## Gas removal by a cylindrical diffusion denuder

A carrier gas with a trace of an absorbable species flows through a straight circular tube of radius $R$. The coordinate $z$ runs along the axis and $r$ outwards from it. The coated wall begins at $z=0$ and ends at $z=L$. The following premises hold in Problems 1 to 4:

- The flow is steady, laminar and fully developed at $z=0$, with volumetric rate $Q$ and mean speed $U=Q/(\pi R^2)$.
- The species is dilute, its diffusion coefficient $D$ is constant, and it does not react in the gas.
- Its concentration at the inlet is uniform, $c(r,0)=c_0$.
- The wall absorbs perfectly, $c(R,z)=0$ for $z>0$.
- Diffusion along the axis is left out of the balance. Problem 5 restores it and derives its effect on the decay rate.

The penetration $P$ is the molar flow of the species at $z=L$ divided by its molar flow at $z=0$. The removed fraction is $1-P$.

### Problem 1. Scaling the balance

Write the steady balance of the species in dimensionless form. Show that $P$ depends on $D$, $L$, $Q$ and $R$ through the single group $\mu=\pi DL/Q$.

**Solution.** The fully developed laminar profile is $u(r)=2U(1-r^2/R^2)$. Convection along $z$ balances radial diffusion:

$$2U\left(1-\frac{r^2}{R^2}\right)\frac{\partial c}{\partial z}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right).$$

Set $\rho=r/R$, $C=c/c_0$ and

$$\zeta=\frac{Dz}{2UR^2}=\frac{\pi Dz}{2Q}.$$

The second form follows from $UR^2=Q/\pi$. Multiplying the balance by $R^2/(Dc_0)$ gives

$$(1-\rho^2)\frac{\partial C}{\partial\zeta}=\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial C}{\partial\rho}\right),\qquad C(\rho,0)=1,\quad C(1,\zeta)=0,$$

with $C$ finite at $\rho=0$. No parameter is left in the equation or in its boundary conditions, so $C$ is a function of $\rho$ and $\zeta$ alone.

The molar flow through a cross-section is $\int_0^R u\,c\,2\pi r\,dr$. Division by $Qc_0$ gives

$$P=4\int_0^1\rho(1-\rho^2)\,C(\rho,\zeta_L)\,d\rho,\qquad \zeta_L=\frac{\pi DL}{2Q}=\frac{\mu}{2}.$$

Hence $P=P(\mu)$. The radius has cancelled: at given $D$, $L$ and $Q$ the penetration is independent of the tube diameter, at every length and not merely far from the inlet.

The condition "at given $Q$" matters. In terms of the mean speed, $\mu=DL/(UR^2)$. At given $U$, doubling the diameter therefore divides $\mu$ by four.

### Problem 2. The radial modes

Look for solutions $C=\phi(\rho)e^{-\lambda^2\zeta}$. Find $\phi$, the condition on $\lambda$, and the two lowest values of $\lambda$.

**Solution.** Insertion into the scaled balance gives

$$(\rho\phi')'+\lambda^2 w\,\phi=0,\qquad w(\rho)=\rho(1-\rho^2),\qquad \phi(1)=0.$$

Multiply by $\phi$ and integrate by parts. The boundary terms vanish, and

$$\lambda^2=\frac{\int_0^1\rho\,\phi'^2d\rho}{\int_0^1 w\,\phi^2d\rho}>0.$$

All modes therefore decay along the tube, and $\lambda$ may be taken positive.

Now use the variable $x=\lambda\rho^2$. Since $d/d\rho=2\lambda\rho\,d/dx$, the radial equation becomes

$$x\frac{d^2\phi}{dx^2}+\frac{d\phi}{dx}+\frac{\lambda-x}{4}\,\phi=0.$$

Put $\phi=e^{-x/2}F(x)$. The terms $xF/4$ and $-xF/4$ cancel, which leaves Kummer's equation,

$$xF''+(1-x)F'-aF=0,\qquad a=\frac12-\frac\lambda4.$$

Its solution that is finite at $x=0$, normalised to $F(0)=1$, is

$$F=M(a,1,x)=\sum_{k=0}^{\infty}\frac{a(a+1)\cdots(a+k-1)}{(k!)^2}\,x^k .$$

The modes and the wall condition are thus

$$\phi(\rho)=e^{-\lambda\rho^2/2}\,M\!\left(\tfrac12-\tfrac\lambda4,1,\lambda\rho^2\right),\qquad M\!\left(\tfrac12-\tfrac\lambda4,1,\lambda\right)=0.$$

Numerical solution of the wall condition gives the roots $\lambda_1=$ 2.7044 and $\lambda_2=$ 6.6790.

It remains to show that these are the two lowest. Sturm's oscillation theorem states that the $n$-th eigenfunction has $n-1$ zeros in $0<\rho<1$.

- The first root lies between 2 and 6, so $-1<a<0$. Every coefficient of the series with $k\ge1$ is then negative, and $M$ falls steadily from 1. It has one positive zero, which is the one at the wall. The mode has no interior zero and is the lowest.
- The second root lies between 6 and 10, so $-2<a<-1$. The coefficients with $k\ge2$ are positive, so $M$ is convex and has at most two positive zeros. One of them is at the wall, hence at most one is interior. Since this mode is not the lowest, it has at least one interior zero. It has exactly one and is the second mode.

### Problem 3. Weights of the modes

Expand the uniform inlet concentration in the modes. Show that

$$P(\mu)=\sum_{n=1}^{\infty}B_n e^{-\beta_n\mu},\qquad \beta_n=\frac{\lambda_n^2}{2},$$

with positive weights $B_n$ whose sum is 1.

**Solution.** Take the equations of two modes $m\ne n$. Multiply each by the other mode, subtract, and integrate:

$$(\lambda_m^2-\lambda_n^2)\int_0^1 w\,\phi_m\phi_n\,d\rho=\Big[\rho(\phi_m\phi_n'-\phi_n\phi_m')\Big]_0^1=0.$$

The bracket vanishes at the axis because of the factor $\rho$, and at the wall because both modes are zero there. The modes are orthogonal with weight $w$, which is the local flow speed times the ring circumference, up to a constant.

Write $C=\sum_n A_n\phi_n e^{-\lambda_n^2\zeta}$. The inlet condition $C=1$ and orthogonality give

$$A_n=\frac{m_n}{N_n},\qquad m_n=\int_0^1 w\,\phi_n\,d\rho,\qquad N_n=\int_0^1 w\,\phi_n^2\,d\rho .$$

Insert this expansion into the expression for $P$ from Problem 1. Each mode contributes $4A_nm_n$, so

$$B_n=\frac{4m_n^2}{N_n},$$

and $\lambda_n^2\zeta_L=\lambda_n^2\mu/2=\beta_n\mu$. This is the stated series.

The weights are non-negative by their form. They are also non-zero. Integrating the radial equation from 0 to 1 yields

$$m_n=-\frac{\phi_n'(1)}{\lambda_n^2},$$

and $\phi_n'(1)$ cannot vanish together with $\phi_n(1)$, since the solution would then be zero throughout.

The modes form a complete set for functions that are square-integrable with weight $w$. Parseval's theorem for the function 1 therefore gives

$$\sum_n B_n=4\int_0^1 w\,d\rho=4\left(\frac12-\frac14\right)=1 .$$

This agrees with $P=1$ at $\mu=0$.

### Problem 4. The far-field law

Evaluate the leading term of the series. Bound the error made by dropping the others, and interpret $\beta_1$ as a mass-transfer coefficient.

**Solution.** The integrals over the two lowest modes give:

| Mode | $\lambda_n$ | $\beta_n=\lambda_n^2/2$ | $B_n$ |
|---|---|---|---|
| 1 | 2.7044 | 3.657 | 0.819 |
| 2 | 6.6790 | 22.30 | 0.0975 |

The leading term is the far-field penetration:

$$P\simeq 0.819\,\exp\left(-3.657\,\frac{\pi DL}{Q}\right).$$

**Error bound.** All weights are positive, so the leading term lies below the full sum. In the remainder every $\beta_n$ is at least $\beta_2$, and the weights add up to $1-B_1$. Relative to the leading term, the remainder $E$ satisfies

$$0<E(\mu)\le\frac{1-B_1}{B_1}\,e^{-(\beta_2-\beta_1)\mu}.$$

A relative error no larger than $\delta$ is thus guaranteed when

$$\mu\ge\mu_\delta=\frac{1}{\beta_2-\beta_1}\ln\frac{1-B_1}{B_1\delta}.$$

For $\delta=$ 0.01 this gives $\mu_\delta=$ 0.166. The prefactor $B_1$ is below 1 because the higher modes carry the rest of the inlet flow of the species. The far-field formula must not be used at $\mu=0$, where the full series gives 1.

The full penetration, computed with six polynomial basis functions in $\rho^2$, is compared with the leading term $B_1e^{-\beta_1\mu}$ as a function of $\mu$. The leading term starts too low at the inlet, and the two curves merge as $\mu$ grows. The vertical line marks $\mu_\delta$ for $\delta=$ 0.01, beyond which they can hardly be told apart.

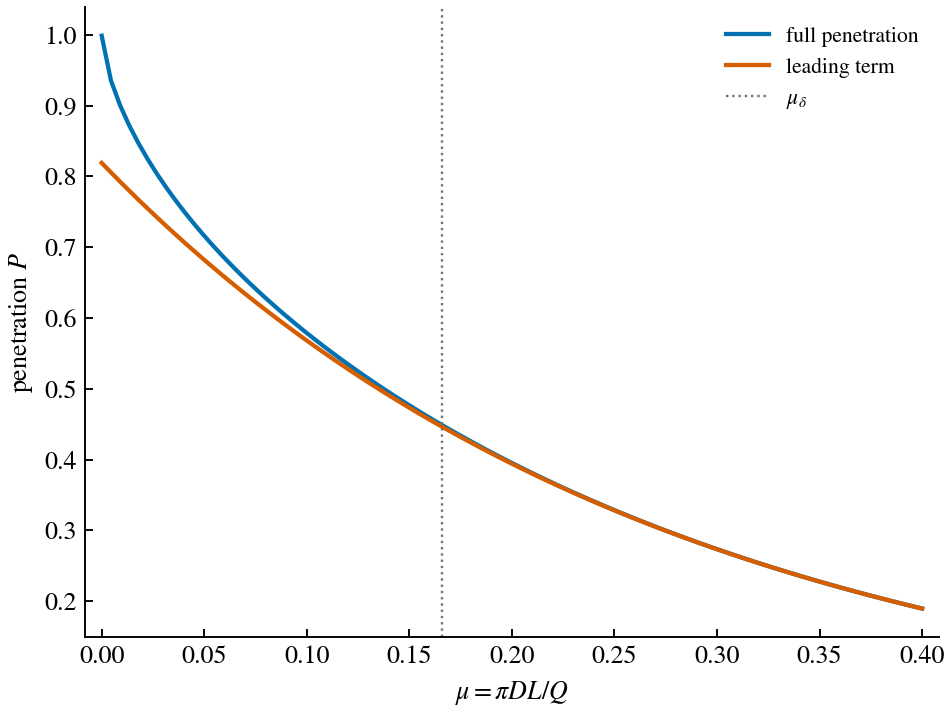

**Mass-transfer coefficient.** Let $c_m$ be the flow-averaged concentration, so that $Qc_m$ is the molar flow of the species. Define $k_m$ by setting the wall flux equal to $k_mc_m$. The balance over a length $dz$ is

$$-Q\frac{dc_m}{dz}=2\pi R\,k_m c_m .$$

In the far field $c_m\propto e^{-\beta_1\pi Dz/Q}$, and therefore

$$k_m=\frac{\beta_1D}{2R},\qquad \frac{2Rk_m}{D}=\beta_1 .$$

The number in the exponent is the Sherwood number based on the diameter. The result also shows how the diameter drops out. A wider tube has more wall per unit length, in proportion to $R$, but its transfer coefficient is smaller in proportion to $1/R$. The product $2\pi Rk_m=\pi\beta_1D$ contains no radius.

### Problem 5. Diffusion along the axis

Restore the term $D\,\partial^2c/\partial z^2$. Find its first-order effect on the decay rate of the lowest mode, and show that the diameter then enters at given $Q$.

**Solution.** Take $c\propto\phi(\rho)e^{-\kappa z}$ and define $\Lambda$ by $\kappa=\Lambda D/(2UR^2)$. Without axial diffusion, $\Lambda=\lambda_1^2$. The added term contributes $\kappa^2R^2\phi$ to the scaled equation. With

$$\mathrm{Pe}=\frac{2UR}{D}=\frac{2Q}{\pi RD}$$

one has $\kappa R=\Lambda/\mathrm{Pe}$, and the radial equation reads

$$(\rho\phi')'+\Lambda w\phi+\frac{\Lambda^2}{\mathrm{Pe}^2}\,\rho\,\phi=0 .$$

Set $\Lambda=\lambda_1^2+\delta\Lambda$ and $\phi=\phi_1+\delta\phi$, and keep terms of first order in $1/\mathrm{Pe}^2$:

$$(\rho\,\delta\phi')'+\lambda_1^2w\,\delta\phi+\delta\Lambda\,w\phi_1+\frac{\lambda_1^4}{\mathrm{Pe}^2}\rho\,\phi_1=0 .$$

Multiply by $\phi_1$ and integrate. Two integrations by parts remove the first two terms, because $\phi_1$ satisfies the unperturbed equation and both functions vanish at the wall. The remainder gives

$$\frac{\delta\Lambda}{\lambda_1^2}=-\frac{\lambda_1^2G}{\mathrm{Pe}^2},\qquad G=\frac{\int_0^1\rho\,\phi_1^2d\rho}{\int_0^1\rho(1-\rho^2)\phi_1^2d\rho}=1.25.$$

Axial diffusion slows the decay along the tube. Since $1/\mathrm{Pe}^2\propto R^2$ at given $Q$ and $D$, the relative change grows as the square of the diameter. The independence found in Problem 1 thus rests on leaving out axial diffusion.

### Problem 6. Sulfur dioxide on a carbonate-coated tube

Cleanroom air with a trace of SO$_2$ is drawn at $Q=$ 20 cm³/s through a tube of inner diameter 4 mm. A sodium carbonate coating covers a length $L=$ 60 cm. The model assumes $D=$ 0.12 cm²/s for SO$_2$ in the air. It also assumes that each SO$_2$ molecule reaching the wall reacts at once and irreversibly,

$$\mathrm{Na_2CO_3+SO_2\rightarrow Na_2SO_3+CO_2},$$

and that the coating keeps this property throughout the run.

(a) Find the penetration and the removed fraction.
(b) Replace the tube by one of diameter 8 mm at the same $Q$ and $L$. What changes?
(c) Estimate the effect of axial diffusion on the decay rate in both tubes.
(d) The flow is doubled. Find the new penetration.
(e) Find the coated length for a penetration of 0.001 at the original flow.
(f) The inlet concentration is 10⁻⁷ mol/m³. How much carbonate is consumed in 10⁵ s?

**Solution.** (a) The governing group is

$$\mu=\frac{\pi DL}{Q}=1.13.$$

This exceeds $\mu_\delta=$ 0.166, so the leading term meets the error bound of Problem 4. It gives $P=$ 0.0131. The removed fraction is $1-P=$ 98.7 %.

(b) The mean speed, the mean residence time $t_r=L/U$ and the radial diffusion time $t_d=R^2/D$ are:

| Diameter (mm) | $U$ (cm/s) | $t_r$ (s) | $t_d$ (s) | $t_r/t_d$ |
|---|---|---|---|---|
| 4 | 159 | 0.377 | 0.333 | 1.13 |
| 8 | 39.8 | 1.51 | 1.33 | 1.13 |

The gas stays four times as long in the wider tube, but a molecule needs four times as long to diffuse across its radius. The ratio $t_r/t_d=DL/(UR^2)$ equals $\mu$ and is the same in both tubes. The penetration remains 0.0131.

(c) The two Péclet numbers are 531 and 265. By Problem 5 the decay rate of the lowest mode falls by the fractions 3.3 × 10⁻⁵ and 1.3 × 10⁻⁴. Both are below one part in a thousand for the assumed $D$. The larger fraction belongs to the wider tube.

(d) Doubling $Q$ halves $\mu$, which is still above $\mu_\delta$. The far-field law then gives

$$P(\mu/2)=B_1e^{-\beta_1\mu/2}=\sqrt{B_1P(\mu)}=0.104.$$

The square root acts on the exponential factor and not on the prefactor, hence the $B_1$ under the root.

(e) Solving the far-field law for the length gives

$$L=\frac{Q}{\pi\beta_1D}\ln\frac{B_1}{P}.$$

For $P=$ 0.001 the length is 97.3 cm. It is longer than the original tube, so the error bound is met here too.

(f) The wall takes up the difference between the inlet and outlet molar flows. Over a time $t$ this is

$$n=Qc_0(1-P)\,t=1.97 × 10⁻⁷\ \mathrm{mol}.$$

The assumed reaction consumes one mole of Na$_2$CO$_3$ per mole of SO$_2$, so $n$ is also the amount of carbonate consumed.